# Voltage at which the second gate-oxide layer drops out of the tunnel barrier

An electron leaves the substrate, crosses an interlayer (layer 1) and then meets a high-permittivity oxide (layer 2). I want the stack voltage above which the whole conduction-band edge of layer 2 lies below the electron's energy. The result is

$$
V>V^*=\frac{\phi_2}{q}\left(1+\frac{k_1t_2}{k_2t_1}\right),
$$

where $\phi_2$ is the flat-band barrier of layer 2, and $k_j$ and $t_j$ are the relative permittivity and thickness of layer $j$. I then reverse the polarity and compare the two tunnelling exponents.

## Premises and conventions

1. The stack is planar. The coordinate $x$ runs from the substrate surface at $x=0$, through the interface between the oxides at $x=t_1$, to the gate at $x=t_1+t_2$. Each oxide is a uniform linear dielectric.
2. There is no charge inside either oxide and no net sheet charge at $x=t_1$.
3. $q>0$ is the elementary charge, so the electron has charge $-q$. With $\psi(x)$ the electrostatic potential, I write $F_j=d\psi/dx$ in layer $j$. This is minus the $x$ component of the electric field. Positive $F_j$ pulls electrons towards the gate.
4. $V=F_1t_1+F_2t_2$ is the drop across the two oxides. A potential drop inside the substrate or the gate is not part of $V$. For substrate injection $V>0$.
5. The electron keeps its energy $E$ while it crosses, and its wave vector in the plane is zero. $E$ is fixed relative to the substrate band edge at $x=0$.
6. $\phi_j>0$ is the height of the conduction-band edge of layer $j$ above $E$ when $F_1=F_2=0$. If the edge of layer $j$ lies $\Delta_j$ above the substrate edge at the surface, and the electron has energy $\varepsilon$ above that substrate edge, then $\phi_j=\Delta_j-\varepsilon$.
7. Dipole steps at the interfaces do not depend on $V$. They are contained in $\phi_j$ and are left out of $V$.
8. Image-force lowering is left out, so each band edge is a straight line within its layer.

## How the voltage divides

Without charge inside a layer, Gauss's law makes $F_j$ constant there. Without sheet charge at $x=t_1$, the normal displacement is continuous:

$$
k_1F_1=k_2F_2 .
$$

I insert $F_2=k_1F_1/k_2$ into the definition of $V$:

$$
V=F_1t_1+\frac{k_1}{k_2}F_1t_2
=F_1t_1\left(1+\frac{k_1t_2}{k_2t_1}\right).
$$

With the abbreviation

$$
r=\frac{k_1t_2}{k_2t_1},
$$

the drops $V_j=F_jt_j$ are

$$
V_1=\frac{V}{1+r},\qquad V_2=V-V_1=\frac{rV}{1+r}.
$$

So $r=V_2/V_1$ is the ratio of the two drops. It is also the ratio of the thicknesses divided by permittivity, $(t_2/k_2)/(t_1/k_1)$.

## The band edge seen by the electron

A rise of the potential by $\delta\psi$ lowers an electron's potential energy by $q\,\delta\psi$. Let $U(x)$ be the conduction-band edge measured from $E$. Then

$$
U(x)=\phi_1-qF_1x,\qquad 0<x<t_1,
$$

$$
U(x)=\phi_2-qV_1-qF_2(x-t_1),\qquad t_1<x<t_1+t_2 .
$$

The whole drop $V_1$ appears in the second line, because the potential at the start of layer 2 has already risen by that amount.

For $V>0$ both $F_1$ and $F_2$ are positive. The edge in layer 2 therefore falls from its highest value at the interlayer side,

$$
U(t_1^+)=\phi_2-qV_1,
$$

to its lowest value at the gate side,

$$
U(t_1+t_2)=\phi_2-qV_1-qV_2=\phi_2-qV .
$$

## The threshold

Layer 2 lies wholly below $E$ if and only if its highest point does. The condition is

$$
\phi_2-qV_1<0
\quad\Longleftrightarrow\quad
\frac{qV}{1+r}>\phi_2 .
$$

Since $1+r>0$, I can multiply through without reversing the inequality:

$$
\boxed{V>V^*=\frac{\phi_2}{q}(1+r)
=\frac{\phi_2}{q}\left(1+\frac{k_1t_2}{k_2t_1}\right)}
$$

At $V=V^*$ the edge of layer 2 touches $E$ at the interlayer side and lies below it elsewhere.

The condition is a statement about the interlayer: its drop must exceed $\phi_2/q$. The interlayer field at threshold is therefore

$$
F_1^*=\frac{\phi_2}{qt_1}.
$$

It does not contain $k_1$, $k_2$ or $t_2$. These quantities set how much stack voltage is needed to produce that field. At fixed $\phi_2$, a thicker interlayer lowers $V^*$, and a thicker layer 2 raises it.

The barrier $\phi_1$ does not enter $V^*$. It decides what remains of layer 1: at threshold the edge at the end of the interlayer is $\phi_1-\phi_2$. If $\phi_1>\phi_2$, the full thickness of the interlayer is still a barrier at $V^*$.

## Below the threshold

The lowest point of layer 2 reaches $E$ at $V=\phi_2/q$, which is smaller than $V^*$. Between these two voltages a part of layer 2 next to the interlayer remains a barrier. Its width $w_2$ follows from $U(t_1+w_2)=0$:

$$
w_2=\frac{\phi_2-qV_1}{qF_2}.
$$

I substitute $\phi_2=qV^*/(1+r)$, $V_1=V/(1+r)$ and $F_2=rV/[(1+r)t_2]$:

$$
w_2=\frac{t_2}{r}\left(\frac{V^*}{V}-1\right),
\qquad \frac{\phi_2}{q}\le V\le V^* .
$$

At the lower limit $V^*/V=1+r$, so $w_2=t_2$. At the upper limit $w_2=0$. There are thus three ranges:

| Stack voltage | Part of layer 2 above $E$ |
|---|---|
| $0<V<\phi_2/q$ | the whole layer |
| $\phi_2/q<V<V^*$ | width $w_2$ next to the interlayer |
| $V>V^*$ | none |

## What interface charge would change

To see where premise 2 enters, I put a sheet charge $\sigma$ per area at $x=t_1$ and keep the other premises. Because $F_j$ is minus the electric field, Gauss's law reads

$$
\varepsilon_0k_1F_1-\varepsilon_0k_2F_2=\sigma .
$$

Solving for $F_2$ and inserting it into $V=F_1t_1+F_2t_2$ gives

$$
V_1=\frac{1}{1+r}\left(V+\frac{\sigma t_2}{\varepsilon_0k_2}\right).
$$

The requirement $qV_1>\phi_2$ becomes

$$
V>\frac{\phi_2}{q}(1+r)-\frac{\sigma t_2}{\varepsilon_0k_2}.
$$

Positive charge lowers this voltage and negative charge raises it. The gate end of layer 2 must also lie below $E$, which requires $V>\phi_2/q$. With charge present, the larger of the two bounds is the threshold. For $\sigma=0$ the first bound is the larger one, and the boxed result returns. From here on $\sigma=0$ again.

## Reverse injection

Now the gate emits, and $V>0$ denotes the magnitude of the reversed drop. The displacement condition is unchanged, so $V_1$ and $V_2$ keep their magnitudes; $F_1$ and $F_2$ now also denote magnitudes. Let $\chi_j>0$ be the flat-band barrier of layer $j$ measured from the energy of the gate electron, which is fixed relative to the gate.

With $y$ measured from the gate, the edge in layer 2 relative to the electron energy is

$$
U_-(y)=\chi_2-qF_2y,\qquad 0<y<t_2 .
$$

As $y\to0$ it tends to $\chi_2>0$ at every $V$. Layer 2 therefore never lies wholly below the energy of this electron. Its barrier can become triangular, but it does not vanish.

Layer 1 now takes the second place. Its highest point is $\chi_1-qV_2$, so it drops out when

$$
V>V_-^*=\frac{\chi_1}{q}\left(1+\frac1r\right)
=\frac{\chi_1}{q}\left(1+\frac{k_2t_1}{k_1t_2}\right).
$$

The layer that can drop out is the one the electron meets second.

## Polarity dependence of the tunnelling exponent

I describe the transmission by the WKB factor $e^{-S}$ with

$$
S=2\int_{U>0}\frac{\sqrt{2m_jU(x)}}{\hbar}\,dx,
$$

where $m_j$ is the tunnelling mass in layer $j$. In a layer where the edge falls linearly from $U_a$ to $U_b$ along the electron's path, the path element is $-dU/(qF_j)$. The integral gives

$$
S_j=\frac{4\sqrt{2m_j}}{3\hbar qF_j}
\left[(U_a)_+^{3/2}-(U_b)_+^{3/2}\right],
\qquad (u)_+=\max(u,0).
$$

For substrate injection and $\phi_2/q\le V\le V^*$, layer 2 contributes

$$
S_{2}=\frac{4\sqrt{2m_2}}{3\hbar qF_2}
\left[\frac{q(V^*-V)}{1+r}\right]^{3/2}.
$$

This vanishes at $V^*$ together with its first derivative, since $F_2$ is finite and positive there. The contribution of layer 2 thus ends without a jump and without a kink. Above $V^*$ the exponent comes from layer 1 alone.

To separate the effect of layer order from that of different electrodes, I set $\chi_j=\phi_j$. Let $S_+$ belong to substrate injection and $S_-$ to gate injection. At $V=0$ the two are equal. For small $V$ I expand

$$
\sqrt{\phi_j-u}=\sqrt{\phi_j}\left(1-\frac{u}{2\phi_j}+O(u^2)\right),
$$

where $u$ is the local lowering of the edge. With $\kappa_j=\sqrt{2m_j\phi_j}/\hbar$ and $a_j=\kappa_jt_j/\phi_j$, layer $j$ contributes $2\kappa_jt_j-a_j\langle u\rangle_j$ to first order, where $\langle u\rangle_j$ is the mean lowering in that layer:

| Injection from | $\langle u\rangle_1$ | $\langle u\rangle_2$ |
|---|---|---|
| substrate | $qV_1/2$ | $q(V_1+V_2/2)$ |
| gate | $q(V_2+V_1/2)$ | $qV_2/2$ |

Subtracting the two exponents leaves

$$
S_+-S_-=q\,(a_1V_2-a_2V_1)+O(V^2).
$$

Since $V_2/V_1=k_1t_2/(k_2t_1)$, the thicknesses cancel from the sign of the first-order term. That term is negative when

$$
k_1\sqrt{\frac{m_1}{\phi_1}}<k_2\sqrt{\frac{m_2}{\phi_2}} .
$$

Substrate injection then has the smaller exponent at sufficiently small $V$. With the opposite inequality gate injection has it. Whenever the two sides differ, the transmission factor depends on polarity even though both electrodes present the same barriers. If the sides are equal, the first-order difference vanishes and this expansion leaves the higher orders open.

## Numerical illustration

I take a model stack of the form InGaAs/Al$_2$O$_3$/HfO$_2$ with $t_1=$ 1 nm and $t_2=$ 4 nm. The assumed parameters are $k_1=$ 9, $k_2=$ 20, $\phi_1=$ 2.8 eV, $\phi_2=$ 2.0 eV and a common tunnelling mass of 0.2 electron masses in both oxides. For the reversed polarity I also assume $\chi_j=\phi_j$. The numbers below belong to this model.

The ratio of the drops is $r=k_1t_2/(k_2t_1)=$ 1.80, and the threshold is

$$
V^*=\frac{\phi_2}{q}(1+r)=5.60\ \text{V}.
$$

At this voltage the interlayer takes 2 V and layer 2 takes 3.60 V. The fields are $F_1=$ 2 V/nm and $F_2=$ 0.900 V/nm.

At a lower stack voltage of 4 V, a width $w_2=$ 0.889 nm of layer 2 is still a barrier for substrate injection.

For gate injection, layer 1 drops out at $V_-^*=$ 4.36 V, which lies below $V^*$. At $V=V^*$ the remaining barriers are therefore layer 1 for substrate injection and a triangular part of layer 2 for gate injection. The exponents are $S_+=$ 6.06 and $S_-=$ 9.60.

The WKB factor for substrate injection is larger by the factor $e^{S_--S_+}=$ 34.4. In this model, $V^*=$ 5.60 V is the voltage above which the high-permittivity layer is absent from the barrier for substrate electrons, while for gate electrons it is the barrier that remains.

The stack voltage $V$ is varied in the plot of $S_+$, $S_-$ and the layer 2 contribution $S_2$ to $S_+$, with $t_1=$ 1 nm, $t_2=$ 4 nm, $k_1=$ 9, $k_2=$ 20, $\phi_1=\chi_1=$ 2.8 eV, $\phi_2=\chi_2=$ 2.0 eV and a tunnelling mass of 0.2 electron masses held fixed. $S_2$ falls smoothly to zero at $V^*$, and beyond it $S_+$ comes from layer 1 alone. Over the plotted range $S_+$ stays below $S_-$.

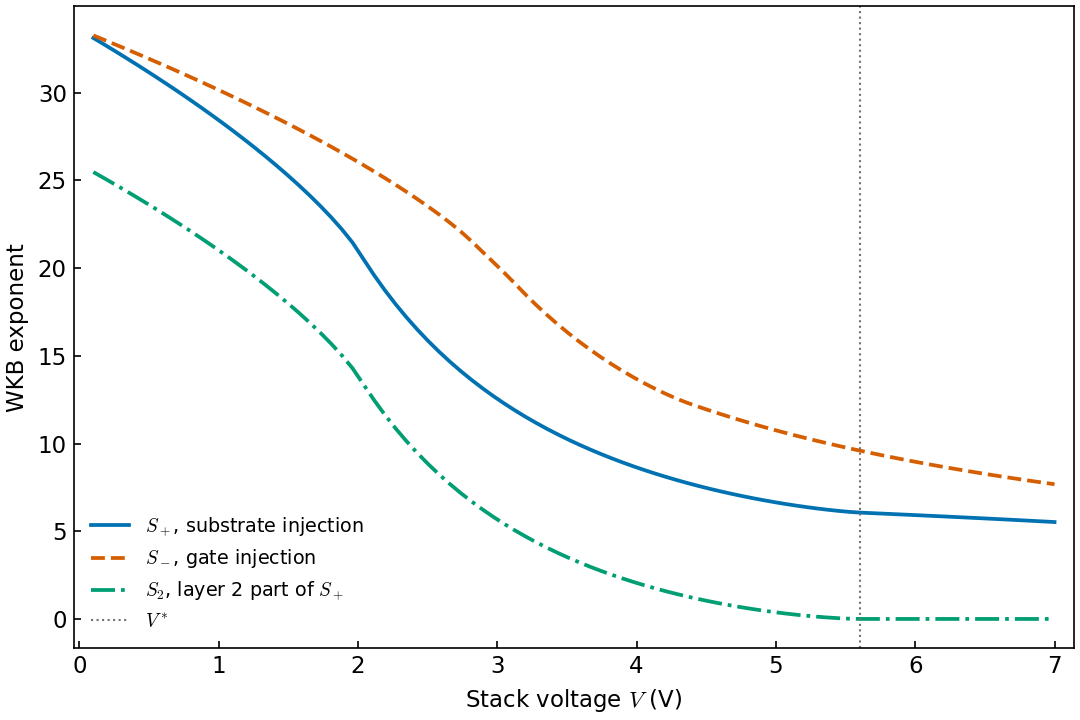

